# Atomic-hydrogen drop across a diffusion layer

## Statement

Hydrogen atoms diffuse from a source plane through a gas layer of thickness $L$ to a flat surface. There is no gain or loss of atoms inside the layer. An atom that strikes the surface is removed with probability $g$, where $0\le g\le 1$. Then

$$
\boxed{\;\frac{n_s}{n_0}=\frac{1}{1+B},\qquad B=\frac{g\,\bar v\,L}{4D\,(1-g/2)}\;}
$$

and the net flux of atoms into the surface is

$$
J=\frac{D\,n_0}{L}\,\frac{B}{1+B}.
$$

The symbols are:

| Symbol | Meaning |
|---|---|
| $n_0$ | number density of H atoms at the source plane |
| $n_s$ | number density of H atoms at the surface, read from the diffusion profile continued to the wall |
| $D$ | diffusivity of H atoms in the carrier gas |
| $\bar v=\sqrt{8k_BT/(\pi m)}$ | mean thermal speed of H atoms of mass $m$ at gas temperature $T$ |
| $g$ | probability that an impinging atom is lost by recombination |
| $J$ | net number of atoms that cross unit area per unit time, positive toward the surface |

The fraction of the source density that is lost across the layer is $1-n_s/n_0=B/(1+B)$.

## Premises and conventions

The surface lies at $z=0$ and the source plane at $z=L$. The coordinate $z$ points away from the surface.

1. **Steady, planar layer.** The density $n$ depends on $z$ alone and not on time.
2. **No gas-phase loss.** Atoms are neither created nor consumed for $0<z<L$.
3. **Uniform layer.** Temperature and pressure are uniform, so the total gas density and $D$ are constants.
4. **Trace atoms in molecular hydrogen.** The mole fraction $x$ of H atoms is small, and the layer has no imposed bulk flow. Transport then follows Fick's law, $J=D\,dn/dz$. The sign is positive because $J$ is counted toward the surface, against the direction of $z$.
5. **Velocity distribution at the wall.** The distribution of atoms is a Maxwell distribution with a correction linear in the density gradient. This form is taken to hold up to the wall for every $g$.
6. **Surface loss.** Of the atoms that arrive, the fraction $g$ leaves the atom population, and the fraction $1-g$ returns as atoms. The surface emits no other atoms.

Premise 4 drops a small drift, whose size follows from stoichiometry. Two lost atoms return as one molecule, so molecules leave the surface at the rate $J/2$. The net particle flux toward the surface is therefore $J-J/2=J/2$, and it carries the atom flux $xJ/2$ along. The full law reads

$$
J=\frac{xJ}{2}+D\frac{dn}{dz}.
$$

The dropped term, relative to $J$, is $x/2$. Since $J(1-x/2)=D\,dn/dz$ and $J\ge 0$, the mole fraction does not rise toward the surface. The dropped part is thus at most $x_0/2$, where $x_0$ is the mole fraction at the source.

## Proof

### Step 1: the profile in the layer

In a steady planar layer without sources, the number of atoms that enter a slice equals the number that leave it. Hence $dJ/dz=0$, and $J$ has the same value at every $z$. Fick's law with constant $D$ then gives a constant slope $dn/dz=J/D$. Integration from the surface to the source plane yields

$$
n_0-n_s=\frac{J L}{D},\qquad\text{so}\qquad J=\frac{D\,(n_0-n_s)}{L}. \tag{1}
$$

This is one relation between the two unknowns $n_s$ and $J$. The surface supplies the second.

### Step 2: the form of the velocity distribution

Let $\mathbf c$ be the velocity of an atom, $c$ its speed, and $u$ its velocity component toward the surface. The normalised Maxwell distribution is

$$
F(c)=\left(\frac{\beta}{\pi}\right)^{3/2}e^{-\beta c^2},\qquad \beta=\frac{m}{2k_BT}.
$$

A density gradient adds a correction. To first order this correction is linear in the gradient vector. The gas has no other preferred direction, so the scalar correction must be the component of $\mathbf c$ along the gradient, times a function of speed. At the wall, therefore,

$$
f(\mathbf c)=n_s F(c)\,[\,1+u\,A(c)\,]. \tag{2}
$$

The function $A(c)$ depends on the collisions between atoms and carrier gas. Its explicit form is not needed, as the next step shows. The correction is odd in $u$, so it adds nothing to the density, and the integral of $f$ over all velocities is $n_s$.

### Step 3: the flux that strikes the surface

Write $u=c\mu$, where $\mu$ is the cosine of the angle between $\mathbf c$ and the direction toward the surface. After integration over the azimuth, the volume element in velocity space is $2\pi c^2\,dc\,d\mu$. Atoms that approach the surface have $0<\mu\le 1$. Their flux is

$$
\Gamma_+=n_s\int_0^\infty 2\pi c^2F(c)\int_0^1 c\mu\,[1+c\mu A(c)]\,d\mu\,dc .
$$

The angular integrals are $\int_0^1\mu\,d\mu=1/2$ and $\int_0^1\mu^2\,d\mu=1/3$. Thus

$$
\Gamma_+=n_s\,\pi\int_0^\infty c^3F\,dc+\frac{2\pi n_s}{3}\int_0^\infty c^4AF\,dc. \tag{3}
$$

The first integral is fixed by the mean speed:

$$
\bar v=4\pi\int_0^\infty c^3F\,dc=\frac{2}{\sqrt{\pi\beta}}=\sqrt{\frac{8k_BT}{\pi m}} .
$$

The first term of (3) is therefore $n_s\bar v/4$.

The second integral is fixed by the net flux. For the net flux, $\mu$ runs from $-1$ to $1$. The Maxwell part cancels because $\int_{-1}^1\mu\,d\mu=0$, and $\int_{-1}^1\mu^2\,d\mu=2/3$ leaves

$$
J=\frac{4\pi n_s}{3}\int_0^\infty c^4AF\,dc .
$$

The second term of (3) is half of this. It follows that

$$
\Gamma_+=\frac{n_s\bar v}{4}+\frac{J}{2}. \tag{4}
$$

The flux that leaves the surface is the difference between the incident and the net flux:

$$
\Gamma_-=\Gamma_+-J=\frac{n_s\bar v}{4}-\frac{J}{2}. \tag{5}
$$

The net flux is thus shared equally between an excess of arriving atoms and a deficit of departing atoms. The function $A(c)$ has dropped out.

### Step 4: the balance at the surface

By premise 6, the returning flux is $\Gamma_-=(1-g)\Gamma_+$. The net flux is $J=\Gamma_+-\Gamma_-=g\,\Gamma_+$. With (4),

$$
J=g\left(\frac{n_s\bar v}{4}+\frac{J}{2}\right).
$$

Collecting the terms in $J$ gives $J(1-g/2)=g\,n_s\bar v/4$, and hence

$$
J=k\,n_s,\qquad k=\frac{g\,\bar v}{4(1-g/2)}. \tag{6}
$$

The division is allowed because $1-g/2\ge 1/2$ for $0\le g\le1$. The coefficient $k$ has the dimension of a velocity.

The two ends of the range confirm the balance. For $g=0$, (6) gives $J=0$, and (5) gives equal fluxes in both directions. For $g=1$, (6) gives $J=n_s\bar v/2$, and (5) gives $\Gamma_-=0$: no atom returns.

### Step 5: elimination of the flux

Equations (1) and (6) describe the same flux, so

$$
\frac{D\,(n_0-n_s)}{L}=k\,n_s .
$$

Multiplication by $L/D$ gives $n_0-n_s=(kL/D)\,n_s$, or $n_0=n_s(1+kL/D)$. With $B=kL/D$,

$$
\frac{n_s}{n_0}=\frac{1}{1+B},\qquad B=\frac{g\bar vL}{4D(1-g/2)} .
$$

The flux follows from (1) with $n_0-n_s=n_0B/(1+B)$. This proves both parts of the statement. $\blacksquare$

## Consequences

**Two resistances in series.** For $g>0$, (1) and (6) add up to

$$
n_0=J\left[\frac{L}{D}+\frac{4}{\bar v}\left(\frac1g-\frac12\right)\right].
$$

The first term in the bracket is the resistance of the gas layer, and the second is that of the surface. Their ratio is $B$. When $B>1$, more than half of the source density is lost across the layer.

**Recombination probability for a drop to one half.** The condition $B=1$ reads $g\bar vL/(4D)=1-g/2$. Its solution is

$$
g_{1/2}=\frac{4D}{\bar vL+2D}.
$$

This value does not exceed 1 when $\bar vL\ge 2D$.

**Lowest surface density.** The derivative of $g/(1-g/2)$ with respect to $g$ is $1/(1-g/2)^2$, which is positive. The ratio $n_s/n_0$ thus falls as $g$ rises, and its lowest value, reached at $g=1$, is

$$
\left(\frac{n_s}{n_0}\right)_{\min}=\frac{1}{1+\bar vL/(2D)} .
$$

**Sensitivity to the surface.** Logarithmic differentiation of $B$ gives $d\ln B/d\ln g=1/(1-g/2)$. Therefore

$$
\frac{d\ln n_s}{d\ln g}=-\frac{1}{1-g/2}\,\frac{B}{1+B},\qquad
\frac{d\ln J}{d\ln g}=\frac{1}{1-g/2}\,\frac{1}{1+B}.
$$

At a fixed $g$, a larger $B$ makes the surface density more sensitive to $g$, and the flux less sensitive.

**Recombination probability from a density ratio.** Let $r=n_s/n_0$ be known, with $0<r\le1$. From $B=(1-r)/r$,

$$
\frac{g}{1-g/2}=q,\qquad q=\frac{4D(1-r)}{\bar vLr},\qquad g=\frac{2q}{2+q}.
$$

The result lies between 0 and 1 when $q\le2$, which is the condition that $r$ is not below the lowest value stated above.

**Effect of the factor $1-g/2$.** If the incident flux is set to $n_s\bar v/4$ without the term $J/2$, the group $B$ is replaced by $B(1-g/2)$. The resulting surface density is too large by the factor

$$
\frac{1+B}{1+B(1-g/2)}\le\frac{1}{1-g/2}.
$$

The inequality follows on cross-multiplication, which reduces it to $1-g/2\le1$.

## The thickness $L$ in a stagnation flow

Under a jet, gas moves toward the surface and turns outward. The result keeps its form if $L$ is defined suitably. Premise 4 is now changed to allow an axisymmetric flow of constant density, with speed $w(z)$ toward the surface and $w(0)=0$. The source density $n_0$ is the value far from the surface, and it is uniform in radius.

The density then depends on $z$ alone, and conservation of atoms reads

$$
D\frac{d^2n}{dz^2}+w(z)\frac{dn}{dz}=0 .
$$

This is a first-order equation for $dn/dz$, with the solution

$$
\frac{dn}{dz}=\left.\frac{dn}{dz}\right|_{0}\exp\left(-\frac1D\int_0^z w(z')\,dz'\right).
$$

Integration from the surface to the far gas gives $n_0-n_s=L\,(dn/dz)_0$, where

$$
L=\int_0^\infty\exp\left(-\frac1D\int_0^z w(z')\,dz'\right)dz, \tag{7}
$$

provided that the integral converges. Since $w(0)=0$, the flux into the surface is $J=D(dn/dz)_0=D(n_0-n_s)/L$. This is (1) again. Steps 2 to 5 use the flux at the surface, so they carry over unchanged.

As a model of flow along a wall without slip, take the radial velocity $b\rho z$ at radius $\rho$, with a constant $b>0$. Constant density requires

$$
\frac{dw}{dz}=\frac1\rho\frac{\partial(\rho\cdot b\rho z)}{\partial\rho}=2bz,
$$

so $w=bz^2$. The inner integral in (7) is $bz^3/3$, and the substitution $t=bz^3/(3D)$ turns (7) into a gamma function:

$$
L=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{b}\right)^{1/3}. \tag{8}
$$

A stronger flow, with larger $b$, gives a thinner layer and hence a smaller $B$.

## Numerical illustration: thin stagnation layer under an arc jet

Consider a model arc-jet reactor for carbon deposition, with molecular hydrogen as carrier gas. The stagnation layer has the equivalent thickness $L=$ 1 mm, a uniform temperature of 1500 K and a pressure of 4000 Pa. The mole fraction of H atoms at the source is 0.02, and the atomic mass is 1.008 amu. Two parameters of the model are assumed: the diffusivity $D=$ 0.06 m²/s and the recombination probability $g=$ 0.1.

**Speed and source density.** The mean thermal speed is $\bar v=$ 5610 m/s. The ideal-gas law gives $n_0=x_0p/(k_BT)=$ 3.86 × 10²¹ m⁻³.

**Density ratio.** The group is

$$
B=\frac{g\bar vL}{4D(1-g/2)},
$$

with the value 2.46. Hence $n_s/n_0=$ 0.289, and the surface density is $n_s=$ 1.12 × 10²¹ m⁻³. The layer takes up 71.1 % of the source density.

**Flux.** The net flux into the surface is $J=$ 1.65 × 10²³ m⁻² s⁻¹. The layer contributes a resistance of 0.0167 s/m and the surface one of 0.00677 s/m. In this model the gas layer is the larger resistance.

**Role of the parameters.** The density would fall to one half at $g_{1/2}=$ 0.0419, which is below the assumed $g$. Without the factor $1-g/2$, the computed ratio would be 0.300 instead of 0.289. The drift dropped in premise 4 is at most the fraction 0.0100 of the flux.

How does the recombination probability at which the density falls to one half depend on the layer thickness? The plot shows $n_s/n_0$ against $g$ for $L=$ 0.1 mm, 1 mm and 10 mm, with the temperature held at 1500 K and the diffusivity at 0.06 m²/s. Every curve falls as $g$ rises, and the thicker the layer, the smaller the $g$ at which it crosses the line at one half.

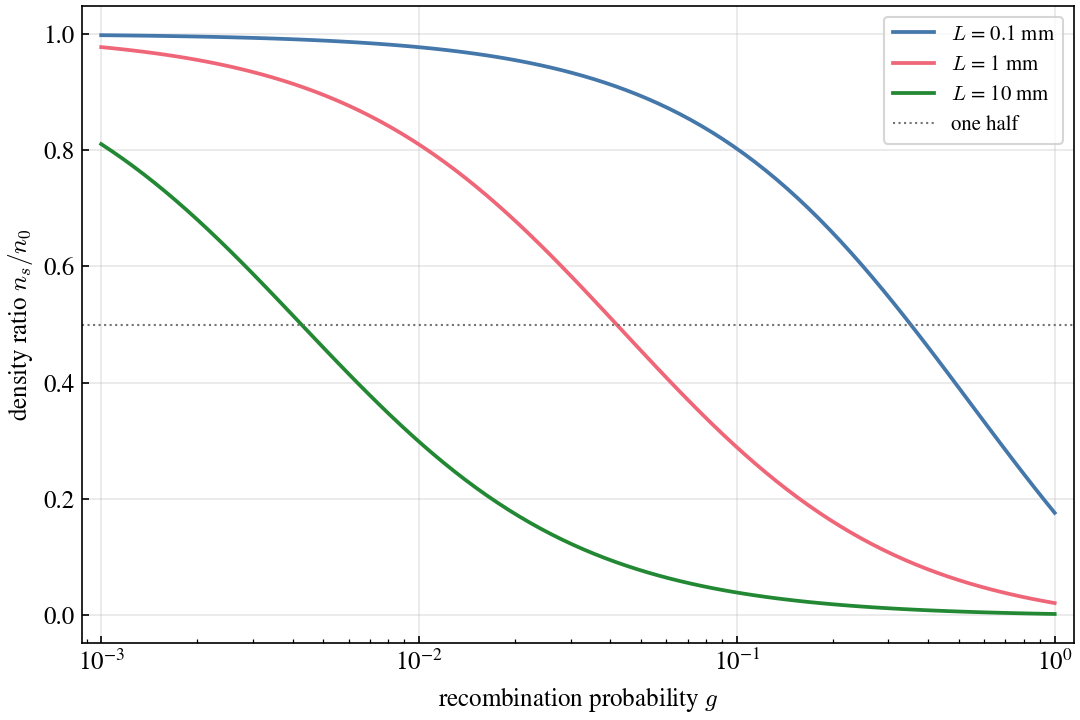

**Corresponding flow.** By (8), the model flow $w=bz^2$ has this equivalent thickness when $b=3D\,\Gamma(4/3)^3/L^3$. Its speed toward the surface at the height $z=L$ is then $bL^2=$ 128 m/s.